\section*{Distance scaling of the classes of local double excitations}

\paragraph{Conventions.}
Atomic units are used and all orbitals are real. Two closed-shell fragments $A$ and $B$, with centres a distance $R$ apart, are described by a Hartree--Fock determinant in a finite basis. The orbitals $\phi_p$ are orthonormal and localised, and each carries the label of one fragment; $i,j$ are occupied and $a,b$ are virtual. Rotations within each fragment make its occupied and its virtual block of the Fock matrix $f$ diagonal. Order symbols refer to $R\to\infty$, where the orbitals and the elements $f_{pp}$ are taken to approach those of the isolated fragments. We write
\begin{equation}
(ia|jb)=\iint\frac{\phi_i(\mathbf r_1)\phi_a(\mathbf r_1)\,\phi_j(\mathbf r_2)\phi_b(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2,
\qquad
\Delta=f_{aa}+f_{bb}-f_{ii}-f_{jj},
\end{equation}
and assume that every $\Delta$ exceeds a positive constant independent of $R$.

\paragraph{Problem 1. What is the small parameter?}
Let $\chi_A=(\kappa^3/\pi)^{1/2}e^{-\kappa r_A}$, with $r_A$ the distance from the centre of $A$, and define $\chi_B$ likewise. Find their overlap $S$. Take localisation to mean that every orbital of $A$ obeys
\begin{equation}\label{eq:env}
|\phi_p|\le c\,(\chi_A+S\chi_B),
\end{equation}
and every orbital of $B$ the same inequality with $A$ and $B$ exchanged, where $c$ and $\kappa$ do not depend on $R$. Bound the integral of $|\phi_i\phi_a|$.

\emph{Solution.}
Put $x=\kappa R$, $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$. After integration over the azimuth the volume element is $(\pi R^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$, so
\begin{equation}\label{eq:S}
S=\frac{x^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi^2-\eta^2)\,e^{-x\xi}
=e^{-x}\Bigl(1+x+\frac{x^2}{3}\Bigr).
\end{equation}
An overlap ``of order $e^{-\kappa R}$'' thus includes a polynomial in $R$, which the symbol $S$ carries from here on.

The second term in \eqref{eq:env} makes room for the tails produced by orthogonalisation. For example, the normalised function
\begin{equation}\label{eq:g}
g=\frac{\chi_B-S\chi_A}{\sqrt{1-S^2}}
\end{equation}
is orthogonal to $\chi_A$ and has a component of order $S$ on $A$.

Call the transition density $\phi_i\phi_a$ \emph{local} if $i$ and $a$ have the same label, and \emph{transferred} otherwise. Multiplying two envelopes, integrating and using $S\le1$ gives
\begin{equation}\label{eq:charge}
\int|\phi_i\phi_a|\,d^3r\le
\begin{cases}
c^2(1+3S^2)\le4c^2, & \text{local},\\
c^2S\,(3+S^2)\le4c^2S, & \text{transferred}.
\end{cases}
\end{equation}

\paragraph{Problem 2. Does the Coulomb singularity spoil the count?}
Two transferred densities occupy the same region, where $1/|\mathbf r_1-\mathbf r_2|$ is unbounded. Show that $(ia|jb)=O(S^m)$ nevertheless, where $m=0,1,2$ is the number of transferred densities in the integral. Show by an example that the order $S^2$ is attained.

\emph{Solution.}
Since $r_A+r_B\ge R$, the product $\chi_A\chi_B$ is at most $\kappa^3e^{-x}/\pi$. To bound its potential $v$ at any point, draw a sphere of radius $s$ about that point. Inside, replace the density by its maximum; the inverse distance integrates to $2\pi s^2$. Outside, replace the inverse distance by $1/s$. Then
\begin{equation}\label{eq:v}
v\le2\kappa^3s^2e^{-x}+\frac{S}{s}.
\end{equation}
The choice $s=1/\kappa$, with $e^{-x}\le S$, gives $v\le3\kappa S$. The case $x=0$ gives the bound $3\kappa$ for the potentials of $\chi_A^2$ and $\chi_B^2$. Each of these three products therefore has a potential of at most $3\kappa$ times its integral. The same holds for any combination of them with positive coefficients, and hence for the envelope of a transition density. With \eqref{eq:charge},
\begin{equation}\label{eq:bound}
|(ia|jb)|\le48\,c^4\kappa\,S^m .
\end{equation}

For the example take $\chi_A$ as the occupied orbital and $g$ as the virtual one. With $A$ and $B$ standing for $\chi_A$ and $\chi_B$,
\begin{equation}
(Ag|Ag)=\frac{(AB|AB)-2S\,(AA|AB)+S^2(AA|AA)}{1-S^2}.
\end{equation}
Now choose $s=x^{2/3}/\kappa$ in \eqref{eq:v} and use $e^{-x}\le3S/x^2$, which gives $v\le7\kappa x^{-2/3}S$. The first two terms of the numerator are then $o(S^2)$. The potential of $\chi_A^2$ is $[1-(1+\kappa r_A)e^{-2\kappa r_A}]/r_A$, and its average over $\chi_A^2$ is $(AA|AA)=5\kappa/8$. Hence
\begin{equation}\label{eq:sharp}
\lim_{R\to\infty}\frac{(Ag|Ag)}{S^2}=\frac{5\kappa}{8}.
\end{equation}
In this example the leading term comes from the orthogonalisation tail.

\paragraph{Problem 3. Why are there six classes?}
Take the diagonal part of the Fock operator as the zeroth-order Hamiltonian. Classify the double excitations by their fragment labels, and find the power of $S$ in each first-order amplitude and in each term of the second-order energy.

\emph{Solution.}
The off-diagonal Fock elements connect occupied with occupied or virtual with virtual orbitals, so they produce no excitation from the reference determinant. Closed-shell Rayleigh--Schr\"odinger theory then gives
\begin{equation}\label{eq:E}
t_{ij}^{ab}=-\frac{(ia|jb)}{\Delta},
\qquad
E=\sum_{ijab}t_{ij}^{ab}\,\bigl[2(ia|jb)-(ib|ja)\bigr].
\end{equation}
The sums are unrestricted, and $t_{ij}^{ab}$ is the amplitude for moving a spin-up electron from $i$ to $a$ and a spin-down electron from $j$ to $b$. The order of the indices therefore matters: $i$ goes with $a$, and $j$ with $b$.

Four labels can be assigned in 16 ways. Group together the assignments related by exchanging $A$ with $B$, or the pair $ia$ with the pair $jb$. Let $m$ count the transferred densities in $(ia|jb)$ and $m'$ those in $(ib|ja)$.
\begin{center}
\begin{tabular}{llccc}
class & representative & assignments & $m$ & $m'$\\ \hline
intrafragment & $i_Aj_A\to a_Ab_A$ & 2 & 0 & 0\\
dispersion & $i_Aj_B\to a_Ab_B$ & 2 & 0 & 2\\
ionic & $i_Aj_B\to a_Ab_A$ & 4 & 1 & 1\\
single transfer & $i_Aj_A\to a_Ab_B$ & 4 & 1 & 1\\
exchange-dispersion & $i_Aj_B\to a_Bb_A$ & 2 & 2 & 0\\
double transfer & $i_Aj_A\to a_Bb_B$ & 2 & 2 & 2
\end{tabular}
\end{center}
The assignments add up to 16, so the list is complete. By \eqref{eq:bound} an amplitude is $O(S^m)$, its direct energy term is $O(S^{2m})$, and its exchange term is $O(S^{m+m'})$. The ionic and single-transfer energies are consequently $O(S^2)$, and the double-transfer energy is $O(S^4)$. The intrafragment energy tends to the sum of the second-order energies of the isolated fragments and is $O(1)$. The two classes with $m\ne m'$ share their integrals and are treated together next.

\paragraph{Problem 4. Where does the power law come from?}
Find the leading energy of the dispersion class. Explain how exchange-dispersion can contribute at order $S^2$ when its amplitude is already $O(S^2)$.

\emph{Solution.}
Fix $i,a$ on $A$ and $j,b$ on $B$, and write $D=(ia|jb)$ and $X=(ib|ja)$. These four orbitals occur in \eqref{eq:E} in two dispersion terms and two exchange-dispersion terms, all with the same denominator. Their sum is
\begin{equation}\label{eq:DX}
-\frac{2D(2D-X)+2X(2X-D)}{\Delta}
=-\frac{4D^2}{\Delta}+\frac{4DX}{\Delta}-\frac{4X^2}{\Delta}.
\end{equation}
By convention we call the first term on the right the dispersion energy, and the other two the exchange-dispersion energy.

Both densities in $D$ are local, and both have zero net charge because occupied and virtual orbitals are orthogonal. Expand the Coulomb kernel in the displacements of the two electrons from their centres; by \eqref{eq:env}, displacements larger than $R/3$ contribute an exponentially small amount. Terms that lack either displacement integrate to zero, and the first survivor is bilinear:
\begin{equation}\label{eq:dip}
D=\frac{\boldsymbol\mu_{ia}\cdot\boldsymbol\mu_{jb}-3(\boldsymbol\mu_{ia}\cdot\mathbf e)(\boldsymbol\mu_{jb}\cdot\mathbf e)}{R^3}+O(R^{-4}),
\qquad
\boldsymbol\mu_{ia}=\int\phi_i\,\mathbf r\,\phi_a\,d^3r ,
\end{equation}
where $\mathbf e$ is the unit vector from $A$ to $B$. The sum of $-4D^2/\Delta$ therefore has the leading term $-C_6/R^6$, with $C_6\ge0$.

Define an \emph{isotropic fragment} as one occupied orbital and three virtual orbitals, which lie higher by $\delta$ and have mutually perpendicular transition dipoles of length $\mu$. For two such fragments $\Delta=2\delta$. With one dipole axis along $\mathbf e$, the nonzero values of $R^3D/\mu^2$ are $1,1,-2$, so
\begin{equation}\label{eq:C6}
C_6=\frac{4\,(1+1+4)\,\mu^4}{2\delta}=\frac{12\mu^4}{\delta}.
\end{equation}

The cross term in \eqref{eq:DX} multiplies $X=O(S^2)$ by $D=O(R^{-3})$, which contains no overlap factor. It is thus $O(S^2R^{-3})$, whereas the $X^2$ term is $O(S^4)$. Double transfer has no such cross term, because both of its integrals have two transferred densities. The result is
\begin{equation}\label{eq:result}
\begin{array}{lll}
\text{class} & \text{amplitude} & \text{energy}\\ \hline
\text{intrafragment} & O(1) & O(1)\\
\text{dispersion} & O(R^{-3}) & -C_6R^{-6}+o(R^{-6})\\
\text{ionic} & O(S) & O(S^2)\\
\text{single transfer} & O(S) & O(S^2)\\
\text{exchange-dispersion} & O(S^2) & O(S^2R^{-3})\\
\text{double transfer} & O(S^2) & O(S^4)
\end{array}
\end{equation}

\paragraph{Problem 5. What if the Fock coupling between the fragments is kept?}
Use the full Fock operator at zeroth order, as in M{\o}ller--Plesset theory, and assume that its interfragment elements are $O(S)$. Show that the orders in \eqref{eq:result} are unchanged.

\emph{Solution.}
The energy expression in \eqref{eq:E} still holds, but the amplitudes now solve
\begin{equation}
\begin{split}
\Delta\,t_{ij}^{ab}
&+\sum_{a'\ne a}f_{aa'}t_{ij}^{a'b}+\sum_{b'\ne b}f_{bb'}t_{ij}^{ab'}\\
&-\sum_{i'\ne i}f_{ii'}t_{i'j}^{ab}-\sum_{j'\ne j}f_{jj'}t_{ij'}^{ab}=-(ia|jb).
\end{split}
\end{equation}
Each coupling moves one index to the other fragment, and so changes $m$ by $\pm1$. Collect the amplitudes of given $m$ in a vector $S^m\mathbf u_m$, the integrals in $\mathbf K_m$, and the couplings in matrices $F_{m,m\pm1}=O(S)$. Division by $S^m$ gives
\begin{equation}
\Delta\,\mathbf u_m+\frac{F_{m,m-1}}{S}\,\mathbf u_{m-1}+S\,F_{m,m+1}\,\mathbf u_{m+1}=-\frac{\mathbf K_m}{S^m},
\end{equation}
where $\Delta$ acts as a diagonal matrix and $\mathbf u_{-1}=\mathbf u_3=0$. The right side is bounded by \eqref{eq:bound}. Without the third term the system is triangular, with bounded entries and a diagonal bounded away from zero, so its inverse is bounded. The third term is a perturbation of order $S^2$ and leaves the inverse bounded at large $R$. Every $\mathbf u_m$ is therefore $O(1)$, and the amplitudes remain $O(S^m)$. The dispersion amplitudes change by $O(S^2)$, which changes the energy by $O(S^2R^{-3})$, the order already found for exchange-dispersion.

\paragraph{Problem 6. Which classes carry the basis-set superposition error?}
Remove the nuclei and electrons of $B$ but keep its basis functions as ghosts. Hold the orbitals and the Fock operator of $A$ fixed. Orthonormalise the ghosts against all orbitals of $A$ and among themselves, and add them as virtual orbitals with label $B$, assumed to obey \eqref{eq:env} and the condition on $\Delta$. Find the change in the doubles energy \eqref{eq:E}, and its sign.

\emph{Solution.}
There is no occupied orbital on $B$, so the dispersion, ionic and exchange-dispersion classes are absent. The intrafragment terms are those of $A$ in its own basis. The change, which is the superposition error of the doubles energy at fixed occupied orbitals, is therefore
\begin{equation}\label{eq:bsse}
\epsilon_A=E_{\text{single transfer}}+E_{\text{double transfer}}=O(S^2)+O(S^4).
\end{equation}
Both classes are closed under exchange of $a$ and $b$. For $a\ne b$, put $P=(ia|jb)$ and $Q=(ib|ja)$. The two orderings together contribute
\begin{equation}
-\frac{P(2P-Q)+Q(2Q-P)}{\Delta}=-\frac{(P+Q)^2+3(P-Q)^2}{2\Delta}\le0,
\end{equation}
and a term with $a=b$ contributes $-P^2/\Delta\le0$. Thus $\epsilon_A\le0$: the error appears as an attraction, although nothing is present at $B$ to attract. If the basis of $A$ already spans the ghosts, orthogonalisation leaves no new function and $\epsilon_A=0$. If instead $A$ has the single orbital $\chi_A$ and the ghost is $\chi_B$, double transfer is the one class available, and \eqref{eq:sharp} gives $\epsilon_A\simeq-25\kappa^2S^4/(64\Delta)$.

Restricting the virtual orbitals of each pair $i_Aj_A$ to $A$, and of each pair $i_Bj_B$ to $B$, deletes the two classes in \eqref{eq:bsse}. It removes this error and leaves the terms of \eqref{eq:E} for the pairs $i_Aj_B$, including $C_6$, unchanged.

\paragraph{Problem 7. What do the laws become for two layers of hexagonal BN?}
Model each layer as a triangular lattice with one isotropic fragment per BN unit. The assumed parameters are the lattice constant $\ell=0.25$~nm, the transition dipole length $\mu=0.05$~nm, the excitation energy $\delta=15$~eV, the decay constant $\kappa=20$~nm$^{-1}$ and the reference layer spacing $d_0=0.33$~nm. Assume also that the interlayer terms add over pairs of sites, one from each layer, and that each pair follows \eqref{eq:E} with $D$ given by the dipole term of \eqref{eq:dip}. Average over the lateral shift of one layer, and compare the classes at the spacings $d=d_0$, 0.5~nm and 0.66~nm. All results are those of this model.

\emph{Solution.}
The site density is $n=2/(\sqrt3\,\ell^2)=18.5$~nm$^{-2}$. As one lattice is shifted over a unit cell, its sites sweep the plane once. With $R^2=\rho^2+d^2$, a pair term $w(R)$ therefore contributes, per unit cell of the bilayer,
\begin{equation}\label{eq:plane}
n\int_0^\infty w\,2\pi\rho\,d\rho=2\pi n\int_d^\infty w(R)\,R\,dR .
\end{equation}
The intrafragment class belongs to the individual sites and remains $O(1)$ per cell. For dispersion, \eqref{eq:C6} gives $C_6=10.4$~eV\,\AA$^6$, and \eqref{eq:plane} gives
\begin{equation}\label{eq:d4}
e_{\text{disp}}(d)=-\frac{\pi nC_6}{2d^4}.
\end{equation}

Put $y=\kappa d$. The ionic and single-transfer energies per cell are bounded in magnitude by constants, independent of $d$, times
\begin{equation}\label{eq:G2}
G_2(y)=\int_y^\infty xS^2\,dx
=e^{-2y}\Bigl(\frac{y^5}{18}+\frac{17y^4}{36}+\frac{16y^3}{9}+\frac{11y^2}{3}+\frac{25y}{6}+\frac{25}{12}\Bigr),
\end{equation}
as follows from \eqref{eq:S} by repeated integration by parts. For exchange-dispersion and double transfer the corresponding envelopes are, in that order,
\begin{equation}
G_{\mathrm x}(y)=\int_y^\infty\frac{S^2}{x^2}\,dx\simeq\frac{y^2e^{-2y}}{18},
\qquad
G_4(y)=\int_y^\infty xS^4\,dx\simeq\frac{y^9e^{-4y}}{324},
\end{equation}
where the last forms hold as $y\to\infty$. Summation over a layer thus changes the dispersion power from $R^{-6}$ to $d^{-4}$, but preserves the decay constants $2\kappa$ and $4\kappa$ of the envelopes.

The table gives the dispersion energy and the number of decades $L=\log_{10}[G(d_0)/G(d)]$ by which each quantity $G$ falls, computed from the full integrals. The last three columns describe upper envelopes of the class energies.
\begin{center}
\begin{tabular}{cccccc}
$d$ (nm) & $e_{\text{disp}}$ (meV) & $L$ for $e_{\text{disp}}$ & $L$ for $G_2$ & $L$ for $G_{\mathrm x}$ & $L$ for $G_4$\\ \hline
0.33 & −25.4 & 0 & 0 & 0 & 0\\
0.5 & −4.81 & 0.72 & 2.22 & 2.72 & 4.56\\
0.66 & −1.59 & 1.20 & 4.48 & 5.32 & 9.17
\end{tabular}
\end{center}
At both larger spacings the fall increases from column to column. By \eqref{eq:bsse}, the superposition error summed over site pairs is bounded by multiples of $G_2$ and $G_4$, so it cannot alter the coefficient of $d^{-4}$ at large $d$.

The plot below follows $e_{\text{disp}}$ and the upper envelopes $G_2$, $G_{\mathrm x}$ and $G_4$ as functions of $d$, each divided by its value at $d_0=0.33$~nm, for $\kappa=20$~nm$^{-1}$. On the logarithmic scale the dispersion power law flattens, whereas the envelopes fall almost along straight lines. The curves for $G_2$ and $G_{\mathrm x}$ share the decay constant $2\kappa$ and separate only through their prefactors, while that for $G_4$ is about twice as steep.

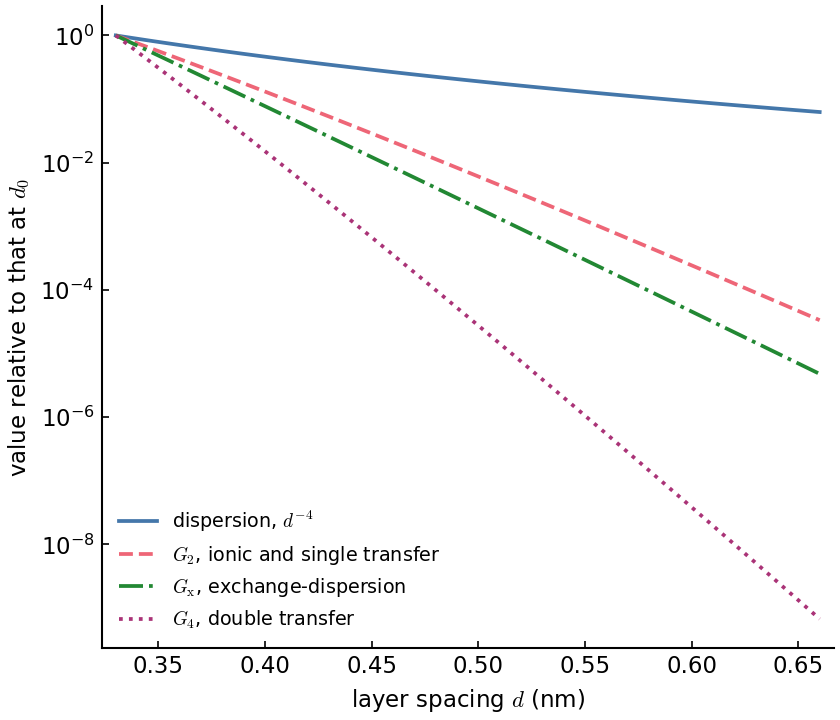

\paragraph{Problem 8. How many sites of the opposite layer does each class need?}
At $d=d_0$, discard all site pairs with $R>R_c$. Find the radius $R_c$ at which the discarded fraction is $\tau=0.01$, first for the dispersion energy and then for the envelope $G_2$. Find the mean number of partners retained per site.

\emph{Solution.}
In \eqref{eq:plane} the spacing enters through the lower limit alone. The discarded part is therefore the same integral with $d_0$ replaced by $R_c$. By \eqref{eq:d4} and \eqref{eq:G2}, the two conditions and the mean number $N$ of partners are
\begin{equation}
\Bigl(\frac{d_0}{R_c}\Bigr)^4=\tau,
\qquad
\frac{G_2(\kappa R_c)}{G_2(\kappa d_0)}=\tau,
\qquad
N=\pi n\,(R_c^2-d_0^2).
\end{equation}
For dispersion the first condition gives $R_c=1.04$~nm and $N=56.9$. For the envelope of the ionic and single-transfer classes the second gives $R_c=0.484$~nm and $N=7.28$. At the same fractional tolerance, dispersion in the model BN bilayer thus needs 7.8 times as many interlayer pairs as the envelope that bounds the ionic class and the $O(S^2)$ part of the superposition error.